\section*{Appendix: Diffusion-limited carbon segregation from a nickel film in a two-function model}

\subsection*{Premises and general statement}

A nickel film occupies $0\le x\le h$, with its free surface at $x=0$ and its substrate at $x=h$. It has been loaded with carbon to a uniform number density $c_0$. At time $t=0$ it is quenched to a holding temperature at which the carbon solubility, in equilibrium with graphene, is $c_s<c_0$. The excess density is written $\Delta c=c_0-c_s$. Four premises define the problem and the range in which the results hold.
\begin{enumerate}
\item The quench is instantaneous, and the temperature is uniform and constant afterwards.
\item Carbon moves along $x$ by Fick's law with a constant diffusivity $D$, and it is neither trapped nor precipitated inside the film.
\item The free surface takes up carbon without a nucleation or attachment barrier, however much graphene has formed, so the density there stays at $c_s$. This is the meaning of diffusion-limited.
\item The substrate is impermeable to carbon, and the thickness $h$ is fixed.
\end{enumerate}
The carbon density $c(x,t)$ then obeys
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad
c(0,t)=c_s,\qquad
\left.\frac{\partial c}{\partial x}\right|_{x=h}=0,\qquad
c(x,0)=c_0 .
\label{eq:problem}
\end{equation}
The yield $M(t)$ is the number of atoms per unit area that have reached the free surface, counted positive when they leave the metal:
\begin{equation}
M(t)=\int_0^t D\left.\frac{\partial c}{\partial x}\right|_{x=0}dt'
=\int_0^h\left[c_0-c(x,t)\right]dx .
\label{eq:yield}
\end{equation}
The second form follows by integrating the diffusion equation over the film and using the zero flux at the substrate.

Graphene is taken as a honeycomb lattice of lattice constant $a$, with two atoms in a cell of area $\sqrt3\,a^2/2$. If all the delivered carbon forms graphene, the areal density $n_g$ of one layer and the mean layer number $N$ are
\begin{equation}
n_g=\frac{4}{\sqrt3\,a^2},\qquad N(t)=\frac{M(t)}{n_g}.
\label{eq:layers}
\end{equation}
As an average over the surface, $N$ need not be an integer.

The general statement to be established is
\begin{equation}
M\simeq 2\,\Delta c\sqrt{\frac{Dt}{\pi}}\quad\left(t\ll \frac{h^2}{D}\right),\qquad
M\to\Delta c\,h\quad(t\to\infty),\qquad
t_\times=\frac{\pi h^2}{4D},
\label{eq:statement}
\end{equation}
where $t_\times$ is the time at which the two limiting laws cross.

We use the scaled variables
\begin{equation}
\xi=\frac{x}{h},\qquad \tau=\frac{Dt}{h^2},\qquad
\theta=\frac{c-c_s}{\Delta c},\qquad F=\frac{M}{\Delta c\,h}.
\label{eq:scaled}
\end{equation}
The problem becomes $\partial_\tau\theta=\partial_\xi^2\theta$, with $\theta=0$ at $\xi=0$, $\partial_\xi\theta=0$ at $\xi=1$ and $\theta=1$ at $\tau=0$. It contains no parameter, so one curve $F(\tau)$ describes every film that meets the premises. A prime denotes $d/d\tau$, and $F'$ is the scaled flux through the free surface.

\subsection*{The two basis functions}

The first function is the error-function profile
\begin{equation}
\theta_e=\operatorname{erf}\left(\frac{\xi}{2\sqrt\tau}\right).
\label{eq:erf}
\end{equation}
It satisfies the diffusion equation, the surface condition and the initial condition, but not the condition at the substrate. Its gradient at the surface, integrated over time as in the first form of Eq.~\eqref{eq:yield}, gives
\begin{equation}
F_e'=\frac{1}{\sqrt{\pi\tau}},\qquad F_e=2\sqrt{\frac{\tau}{\pi}} .
\label{eq:Fe}
\end{equation}

The second function is taken from the modes
\begin{equation}
\sin(\lambda_n\xi)\,e^{-\lambda_n^2\tau},\qquad
\lambda_n=\frac{(2n+1)\pi}{2},\qquad n=0,1,2,\dots,
\label{eq:modes}
\end{equation}
each of which satisfies the diffusion equation and both boundary conditions. The sines are orthogonal on $0\le\xi\le1$ and have mean square $1/2$. The uniform initial profile therefore gives mode $n$ the amplitude
\begin{equation}
2\int_0^1\sin(\lambda_n\xi)\,d\xi=\frac{2}{\lambda_n}.
\label{eq:amplitude}
\end{equation}
We keep the slowest mode, $n=0$, and find its yield from the second form of Eq.~\eqref{eq:yield}:
\begin{equation}
\theta_m=\frac{4}{\pi}\sin\left(\frac{\pi\xi}{2}\right)e^{-\pi^2\tau/4},\qquad
F_m=1-\int_0^1\theta_m\,d\xi=1-\frac{8}{\pi^2}\,e^{-\pi^2\tau/4}.
\label{eq:Fm}
\end{equation}

Neither function gives both laws of Eq.~\eqref{eq:statement}. The yield $F_e$ grows without bound, whereas $F_m$ saturates but starts from $1-8/\pi^2=0.189$ instead of zero. Adding a finite number of further modes, with any amplitudes, does not produce the square root. A finite sum of exponentials has a finite slope at $\tau=0$, while the slope of $\sqrt\tau$ diverges there. Among models built from the error function and the modes, the smallest that can contain both laws thus has two members, the error function and one mode.

\subsection*{Solution of the model}

The model uses $\theta_e$ until the two yields are equal and $\theta_m$ afterwards, so that its yield is continuous. The switching time $\tau_*$ solves
\begin{equation}
2\sqrt{\frac{\tau_*}{\pi}}=1-\frac{8}{\pi^2}\,e^{-\pi^2\tau_*/4}.
\label{eq:switch}
\end{equation}
To see that there is a single root, consider the ratio of the two fluxes. It has its maximum at $\tau=2/\pi^2$, so that
\begin{equation}
\frac{F_m'}{F_e'}=2\sqrt{\pi\tau}\,e^{-\pi^2\tau/4}\le\sqrt{\frac{8}{\pi e}}=0.968<1 .
\label{eq:ratio}
\end{equation}
The difference $F_e-F_m$ therefore increases strictly. It is negative at $\tau=0$ and grows without bound, and so it vanishes once. The root is $\tau_*=0.2130$, where both yields equal $F_*=0.5208$.

The yield of the two-function model is accordingly the smaller of the two expressions, $F_2=\min(F_e,F_m)$. In the original variables, with $t_*=\tau_*h^2/D$,
\begin{equation}
M_2(t)=
\begin{cases}
2\,\Delta c\,\sqrt{Dt/\pi}, & t\le t_*,\\[1ex]
\Delta c\,h\left[1-\dfrac{8}{\pi^2}\exp\left(-\dfrac{\pi^2Dt}{4h^2}\right)\right], & t\ge t_* .
\end{cases}
\label{eq:model}
\end{equation}
The first branch is the early law of Eq.~\eqref{eq:statement} with its full coefficient, and it does not contain $h$. The second branch tends to $\Delta c\,h$, the whole excess stored in the film, which does not contain $D$. Continuing the early law until it meets this limit gives
\begin{equation}
2\,\Delta c\sqrt{\frac{Dt_\times}{\pi}}=\Delta c\,h
\quad\Longrightarrow\quad
t_\times=\frac{\pi h^2}{4D},\qquad \tau_\times=\frac{\pi}{4}.
\label{eq:cross}
\end{equation}
The excess density cancels, so the crossing time is independent of the loading. The model thus contains all three parts of the general statement.

Since $\tau_\times>\tau_*$, the crossing falls on the second branch, where
\begin{equation}
F_2(\tau_\times)=1-\frac{8}{\pi^2}\,e^{-\pi^3/16}=0.8833.
\label{eq:atcross}
\end{equation}
At $t_\times$ the film therefore still holds $11.7\,\%$ of its excess carbon.

Both branches can be inverted in closed form. With the final layer number $N_\infty=\Delta c\,h/n_g$, the time needed to reach a mean layer number $N<N_\infty$ is
\begin{equation}
t_N=
\begin{cases}
\dfrac{\pi N^2n_g^2}{4D\,\Delta c^2}, & N/N_\infty\le F_*,\\[2ex]
\dfrac{4h^2}{\pi^2D}\,\ln\dfrac{8}{\pi^2\left(1-N/N_\infty\right)}, & N/N_\infty\ge F_* .
\end{cases}
\label{eq:times}
\end{equation}

\subsection*{Comparison with the full solution}

Keeping every mode of Eq.~\eqref{eq:modes} with the amplitude of Eq.~\eqref{eq:amplitude} solves the full problem:
\begin{equation}
\theta=\sum_{n=0}^\infty\frac{2}{\lambda_n}\sin(\lambda_n\xi)\,e^{-\lambda_n^2\tau},\qquad
F=1-\sum_{n=0}^\infty\frac{2}{\lambda_n^2}\,e^{-\lambda_n^2\tau}.
\label{eq:full}
\end{equation}
The weights $2/\lambda_n^2$ add up to one, because $\sum_{n\ge0}(2n+1)^{-2}=\pi^2/8$, and hence $F(0)=0$. A second form is built from error functions reflected in the two faces:
\begin{equation}
\theta=1-\sum_{j=0}^\infty(-1)^j\left[\operatorname{erfc}\frac{2j+\xi}{2\sqrt\tau}
+\operatorname{erfc}\frac{2j+2-\xi}{2\sqrt\tau}\right],
\label{eq:images}
\end{equation}
where $\operatorname{erfc}=1-\operatorname{erf}$. Each term solves the diffusion equation and vanishes inside the film as $\tau\to0$. Each bracket is symmetric about $\xi=1$, so the flux vanishes there. At $\xi=0$ the sum telescopes to one, which gives $\theta=0$. By the uniqueness theorem for bounded solutions of the diffusion equation, Eqs.~\eqref{eq:full} and \eqref{eq:images} describe the same profile.

Their gradients at the surface give two expressions for the flux,
\begin{equation}
F'=2\sum_{n=0}^\infty e^{-\lambda_n^2\tau}
=\frac{1}{\sqrt{\pi\tau}}\left[1-2\left(e^{-1/\tau}-e^{-4/\tau}+e^{-9/\tau}-\dots\right)\right].
\label{eq:flux}
\end{equation}
The leading terms of the two series are $F_m'$ and $F_e'$, the two fluxes of the model. All further terms of the first series are positive. The terms in the round bracket of the second alternate in sign and decrease, so that bracket lies between zero and $e^{-1/\tau}$. For every $\tau>0$ it follows that
\begin{equation}
F_m'<F'<F_e',\qquad F'>\left(1-2e^{-1/\tau}\right)F_e' .
\label{eq:order}
\end{equation}

We integrate the bounds that contain $F_e'$ from zero to $\tau$, using the fact that $e^{-1/\tau}$ is largest at the upper limit. In the mode series for $F_m-F$ we replace each exponential by the slowest one present, that of $n=1$. The results are
\begin{equation}
1-2e^{-1/\tau}<\frac{F}{F_e}<1,\qquad
0<F_m-F<\left(1-\frac{8}{\pi^2}\right)e^{-9\pi^2\tau/4}.
\label{eq:bounds}
\end{equation}
The first pair of inequalities shows that $F/F_e\to1$ as $\tau\to0$, and the second that $F\to1$ as $\tau\to\infty$. The full solution therefore has the same two limiting laws as the model, and with them the same crossing time. This proves Eq.~\eqref{eq:statement} under the four premises.

The scaled yield $F$ of the full solution is plotted against $\tau$ together with $F_e$ and $F_m$; the curves contain no parameter and hold for every film that meets the premises. The full solution follows $F_e$ up to the switch at $\tau_*=0.2130$ and $F_m$ beyond it, while each function departs from it on the other side. The early law reaches the saturation level at $\tau_\times=\pi/4$, where the full yield is still only $0.883$.

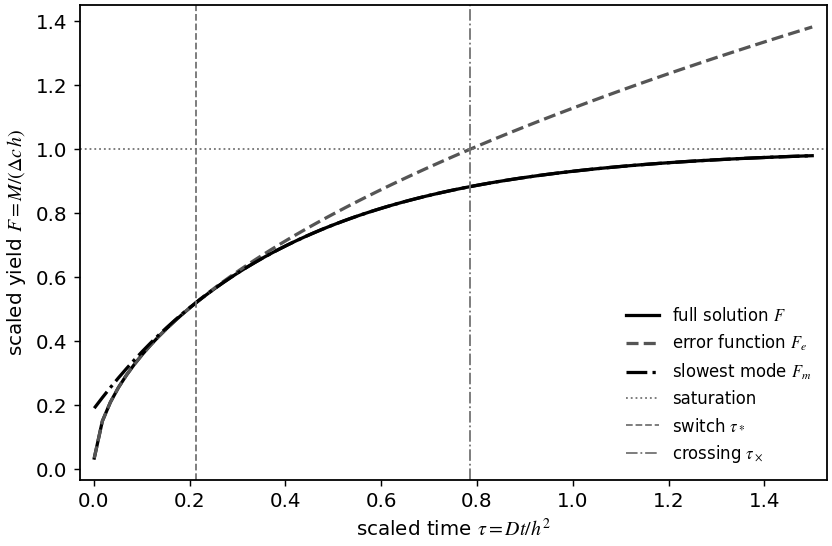

The ordering of the fluxes also fixes the largest error of the model. By Eq.~\eqref{eq:order}, $F_e-F$ rises steadily from zero, while $F_m-F$ falls steadily towards zero. The error $F_2-F$ is the smaller of these two positive quantities, so it peaks at the switch:
\begin{equation}
0<F_2-F\le\varepsilon,\qquad
\varepsilon=\sum_{n=1}^\infty\frac{2}{\lambda_n^2}\,e^{-\lambda_n^2\tau_*}=7.94 \times 10^{-4}.
\label{eq:error}
\end{equation}
At no time does the model overestimate the yield by more than $0.079\,\%$ of the saturated value. The same argument applies to the two limiting laws joined at their crossing, $\min(F_e,1)$. Their error peaks at $\tau_\times$, where it is $1-F(\tau_\times)=0.117$. Replacing the constant limit by one decaying mode thus lowers the largest error by a factor of $147$.

\subsection*{A model nickel film}

Consider a film of thickness $h=100$~nm held at $600\,{}^\circ$C after loading. The holding temperature enters through $D$ and $c_s$, for which we take the assumed values $D=20000$~nm$^2$/s and $c_s=0.2$~nm$^{-3}$. The loading $c_0=1.2$~nm$^{-3}$ and the graphene lattice constant $a=0.25$~nm are assumed as well. The numbers that follow belong to the model film with these parameters.

The excess density is $\Delta c=1$~nm$^{-3}$, and the saturated yield is $\Delta c\,h=100$~nm$^{-2}$. Equation~\eqref{eq:layers} gives $n_g=37.0$~nm$^{-2}$, so that $N_\infty=2.71$. The diffusion time is $h^2/D=0.500$~s. The model switches branch at $t_*=0.107$~s, and the limiting laws cross at $t_\times=0.393$~s. Table~\ref{tab:yield} compares the model with the full solution on both sides of these times.

\begin{table}[h]
\centering
\caption{Scaled yields of the error function ($F_e$), the slowest mode ($F_m$), the two-function model ($F_2$) and the full solution ($F$, Eq.~\eqref{eq:full} summed to $n=20$). The last column is the mean layer number $N_\infty F_2$ of the model film. The third row is the switch and the fifth is the crossing.}
\label{tab:yield}
\begin{tabular}{ccccccc}
\hline
$\tau$ & $t$ (s) & $F_e$ & $F_m$ & $F_2$ & $F$ & $N$\\
\hline
$0.020$ & $0.010$ & $0.1596$ & $0.2285$ & $0.1596$ & $0.1596$ & $0.43$\\
$0.100$ & $0.050$ & $0.3568$ & $0.3667$ & $0.3568$ & $0.3568$ & $0.97$\\
$0.213$ & $0.107$ & $0.5208$ & $0.5208$ & $0.5208$ & $0.5200$ & $1.41$\\
$0.500$ & $0.250$ & $0.7979$ & $0.7640$ & $0.7640$ & $0.7640$ & $2.07$\\
$0.785$ & $0.393$ & $1.0000$ & $0.8833$ & $0.8833$ & $0.8833$ & $2.39$\\
$2.000$ & $1.000$ & $1.5958$ & $0.9942$ & $0.9942$ & $0.9942$ & $2.69$\\
\hline
\end{tabular}
\end{table}

By Eq.~\eqref{eq:error}, the layer number of the model exceeds that of the full solution by at most $N_\infty\varepsilon=0.0021$. One layer takes a fraction $0.370$ of the excess, which is below $F_*$, so the first branch of Eq.~\eqref{eq:times} applies and gives $t_1=0.0536$~s. Two layers take a fraction $0.739$, which is above $F_*$, and the second branch gives $t_2=0.230$~s. The times found from the full series are longer by $17$ and $11$ parts per million, respectively. A mean coverage of three layers is not reached at any holding time, because $N_\infty<3$. Delivering a fraction $0.99$ of the excess takes $0.891$~s, or $2.27$ times $t_\times$.

For holding times long compared with $t_\times$, the layer number is set by the product $\Delta c\,h$. At the same loading, a final coverage of one layer requires the thickness $n_g/\Delta c=37.0$~nm.

The saturated yield depends on the fourth premise. If the substrate face instead absorbs carbon in the same way as the free surface, the profile is symmetric about the midplane and the flux vanishes there. Every formula above then holds for each face with $h$ replaced by $h/2$. The early law is unchanged, each face receives $\Delta c\,h/2$, and the laws cross at $\pi h^2/(16D)$. For the model film this gives $1.35$ layers on each face and a crossing time of $0.0982$~s.